# Floating-diffusion full well: the constant-capacitance assumption

A floating diffusion of constant capacitance $C_{fd}$, reset to $V_{RD}$, accepts a packet of $N$ electrons without spill-back if

$$N \le \frac{C_{fd}\,(V_{RD}-\phi_{OG})}{q}.$$

Here $\phi_{OG}$ is the channel potential under the output gate and $q>0$ is the elementary charge. This page drops the word "constant". The node contains a p–n junction, whose capacitance depends on the node voltage, and the limit shifts accordingly.

## Conventions and premises

Voltages are measured from the grounded p-type silicon around the node. Electrons move toward higher potential. The value $\phi_{OG}$ is stated on the scale of the node voltage: at $V=\phi_{OG}$ the electron level in the diffusion lines up with the barrier under the output gate.

The following premises hold throughout:

- The reset transistor is off during the transfer, and the node starts exactly at $V_{RD}$.
- The last storage gate is clocked so that its channel potential drops below $\phi_{OG}$, which pushes the packet over the barrier.
- The barrier is sharp: electrons stay on the node as long as $V\ge\phi_{OG}$. Thermal emission over the barrier is left out.
- $\phi_{OG}$ does not change with the node voltage.
- Leakage onto the node during the transfer is left out.

The swing is $\Delta=V_{RD}-\phi_{OG}$, with $\Delta>0$ and $\phi_{OG}\ge 0$, so the junction stays out of forward bias.

## Where the assumption enters

Let $Q(V)$ be the charge on the node at voltage $V$, and let $C(V)=dQ/dV>0$ be its differential capacitance. A packet of $N$ electrons adds the charge $-qN$ and takes the node from $V_{RD}$ to a final voltage $V_N$. Charge balance gives

$$qN = Q(V_{RD})-Q(V_N)=\int_{V_N}^{V_{RD}} C(V)\,dV .$$

Because $C(V)$ is positive, a larger packet means a lower $V_N$. The condition $V_N\ge\phi_{OG}$ is therefore equivalent to

$$N\le N_{max}=\frac1q\int_{\phi_{OG}}^{V_{RD}} C(V)\,dV .$$

Up to this point no assumption about the shape of $C(V)$ has been used. The assumption enters in the next step: if $C(V)=C_{fd}$ over the whole swing, it comes out of the integral, and the limit at the top of the page follows. Since $N$ counts electrons, the largest packet is the right-hand side rounded down to a whole number.

## The first correction for any node

Let $C_R=C(V_{RD})$ be the differential capacitance at the reset level. It is the value obtained from the voltage step of a small packet, in the limit of vanishing packet size. Using it for the full swing gives the constant-capacitance estimate

$$N_0=\frac{C_R\Delta}{q}.$$

Now write $V=V_{RD}-s$, where $s$ runs from 0 to $\Delta$, and expand to first order in $s$:

$$C(V_{RD}-s)= C_R - C'(V_{RD})\,s+\dots$$

Integration over $s$ gives

$$N_{max}= \frac1q\left[C_R\Delta-\frac{C'(V_{RD})\,\Delta^2}{2}+\dots\right].$$

The sign of the first correction is opposite to the sign of the slope $C'(V_{RD})$. A capacitance that rises as the node fills has $C'<0$, and the correction then raises the limit.

## The slope from the junction

Model the junction as one-sided and abrupt, with area $A$, uniform acceptor density $N_A$ and permittivity $\varepsilon$. The n-type side is doped so heavily that its share of the voltage drop is left out. Poisson's equation relates the depletion width $w$ to the voltage:

$$V+V_{bi}=\frac{qN_Aw^2}{2\varepsilon},$$

where $V_{bi}$ is the built-in voltage. The positive charge on the node side balances the ionised acceptors:

$$Q_j=qN_AAw=A\sqrt{2\varepsilon qN_A(V+V_{bi})}.$$

Differentiation gives

$$C_j(V)=\frac{dQ_j}{dV}=A\sqrt{\frac{\varepsilon qN_A}{2(V+V_{bi})}} .$$

As electrons arrive, $V$ falls, the depletion layer narrows and $C_j$ grows.

The remaining capacitance, from the gate of the readout transistor and the wiring, is taken as constant in this model. Let $f$ be the junction's share of the total at reset, $f=C_j(V_{RD})/C_R$. Then

$$C(V)=C_R\left[1-f+f\sqrt{\frac{V_{RD}+V_{bi}}{V+V_{bi}}}\right],\qquad C'(V_{RD})=-\frac{fC_R}{2(V_{RD}+V_{bi})}.$$

Inserting this slope into the general correction gives

$$N_{max}= N_0\left[1+\frac{f x}{4}+\dots\right],\qquad x=\frac{\Delta}{V_{RD}+V_{bi}} .$$

The relative correction is the product of three factors: the junction share, the swing as a fraction of the total junction voltage at reset, and one quarter. With $V_{RD}$ and $f$ fixed, the correction in electrons grows as $\Delta^2$, because $N_0$ itself is proportional to $\Delta$.

## The full integral as a check

For this junction the integral has a closed form. With $B=V_{RD}+V_{bi}$,

$$\int_0^\Delta\frac{ds}{\sqrt{1-s/B}}=2B\left(1-\sqrt{1-x}\right)=\frac{2\Delta}{1+\sqrt{1-x}},$$

and therefore

$$N_{max}=N_0\left[1-f+\frac{2f}{1+\sqrt{1-x}}\right].$$

The expansion for small $x$ is

$$\frac{2}{1+\sqrt{1-x}}=1+\frac x4+\frac{x^2}{8}+\dots$$

The linear term reproduces the first correction. The binomial series of $1/\sqrt{1-s/B}$ has positive coefficients, and integration keeps them positive. The first correction alone thus underestimates the increase in $N_{max}$.

## Size for a model node

The node has $C_R=$ 5 fF at reset and a swing of $\Delta=$ 3 V. The model needs three further parameters, all assumed: a reset level $V_{RD}=$ 8 V, a built-in voltage $V_{bi}=$ 0.8 V and a junction share $f=$ 0.4. They imply $\phi_{OG}=$ 5 V and $x=$ 0.341.

| Quantity | Value |
|---|---|
| Constant-capacitance estimate $N_0$ | 9.362 × 10⁴ electrons |
| First correction, $N_0fx/4$ | 3190 electrons |
| First correction relative to $N_0$ | 3.41 % |
| Full correction, $N_{max}-N_0$ | 3890 electrons |
| Full correction relative to $N_0$ | 4.15 % |
| Limit from the full integral, $N_{max}$ | 9.751 × 10⁴ electrons |

The first correction supplies 82.1 % of the full correction. The rest comes from the higher terms in $x$.

Both forms of the correction are proportional to $f$, as the next table shows for two other assumed shares at the same total $C_R$.

| Junction share $f$ | First correction | Full correction |
|---|---|---|
| 0.2 | 1.70 % | 2.08 % |
| 0.4 | 3.41 % | 4.15 % |
| 0.6 | 5.11 % | 6.23 % |

## What the correction means in volts

Suppose a packet is sized with the simple formula, $N=N_0$. With constant capacitance it would bring the node exactly to $\phi_{OG}$. With the junction included, the node stops earlier and some headroom remains.

Let $y$ be the fraction of the swing that is used, so $V_N=V_{RD}-y\Delta$. Applying the closed form to the swing $y\Delta$ gives

$$(1-f)\,y+\frac{2f\,y}{1+\sqrt{1-xy}}=1 .$$

To first order in $x$ this reads $y+fxy^2/4=1$, hence $y=1-fx/4$. The headroom is

$$V_N-\phi_{OG}=(1-y)\Delta\approx\frac{fx\Delta}{4}.$$

For the model node the first-order headroom is 102 mV. Solving the full equation for $y$ gives 114 mV.

The same change of capacitance bends the response curve. One more electron lowers the node voltage by $q/C(V)$, for a step small enough that $C$ does not change within it. This step is 32.0 µV at the reset level and 29.3 µV at $\phi_{OG}$.

## Which capacitance to put into the simple formula

The direction of the error depends on where in the swing the capacitance was determined. In this model $C(V)$ falls steadily with rising $V$, so

$$C(V_{RD})\,\Delta<\int_{\phi_{OG}}^{V_{RD}}C(V)\,dV<C(\phi_{OG})\,\Delta .$$

**Value at reset.** The simple formula gives a limit that is too low. A packet of that size still fits on the node.

**Value at the full end of the swing.** The simple formula gives a limit that is too high. For the model node it exceeds $N_{max}$ by 4790 electrons, and a packet filled to that number spills back.

**Value at mid-swing.** Expand $C(V)$ about $V_m=V_{RD}-\Delta/2$. The linear term is odd about $V_m$ and integrates to zero, so the first correction vanishes. The next term leaves

$$N_{max}-\frac{C(V_m)\Delta}{q}=\frac{C''(V_m)\Delta^3}{24q}+\dots$$

For the junction, $C(V)$ is convex and lies above its tangent at $V_m$. The mid-swing estimate is therefore still below $N_{max}$, and it errs on the side without spill-back. For the model node the shortfall is 0.23 % of $N_{max}$.

**Average over the swing.** Define

$$\bar C=\frac1\Delta\int_{\phi_{OG}}^{V_{RD}}C(V)\,dV .$$

With $C_{fd}=\bar C$ the simple formula equals the integral by definition. For the model node $\bar C=$ 5.21 fF. This average belongs to one pair of end voltages: changing $V_{RD}$ or $\phi_{OG}$ changes $\bar C$ as well.

How far does the simple limit miss $N_{max}$ when its capacitance is taken at a single voltage? The plot gives the relative error against the swing $\Delta$, with $V_{RD}=$ 8 V, $V_{bi}=$ 0.8 V and $f=$ 0.4 held fixed, so that a larger swing means a lower $\phi_{OG}$. The value at $\phi_{OG}$ overshoots by more than the value at reset falls short, both errors grow with the swing, and the mid-swing value stays closest to zero, on the low side.

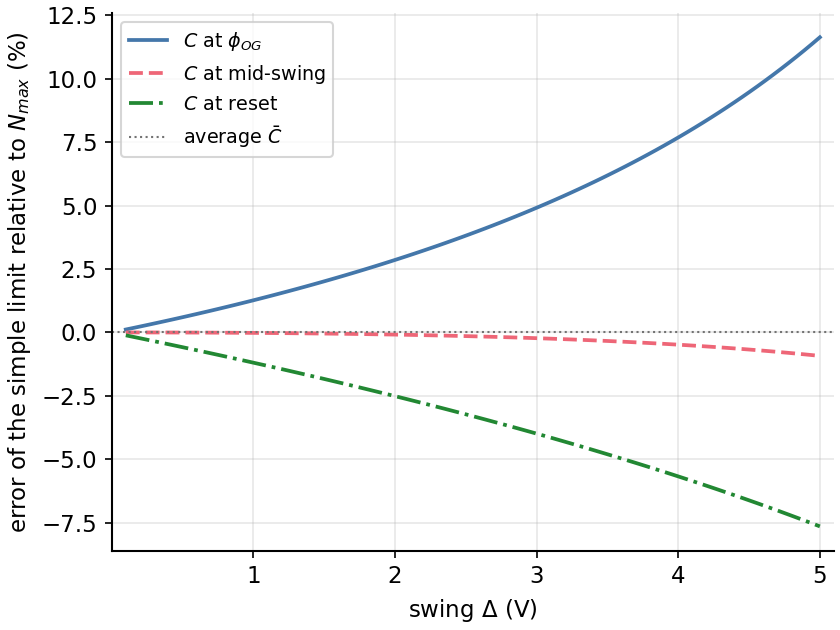

## Working rule

State the node voltage at which $C_{fd}$ was determined. If it is the reset level, the simple limit is safe under the premises above, and the first correction adds the fraction $fx/4$. If it is a voltage near $\phi_{OG}$, evaluate the integral before filling the packet to the limit.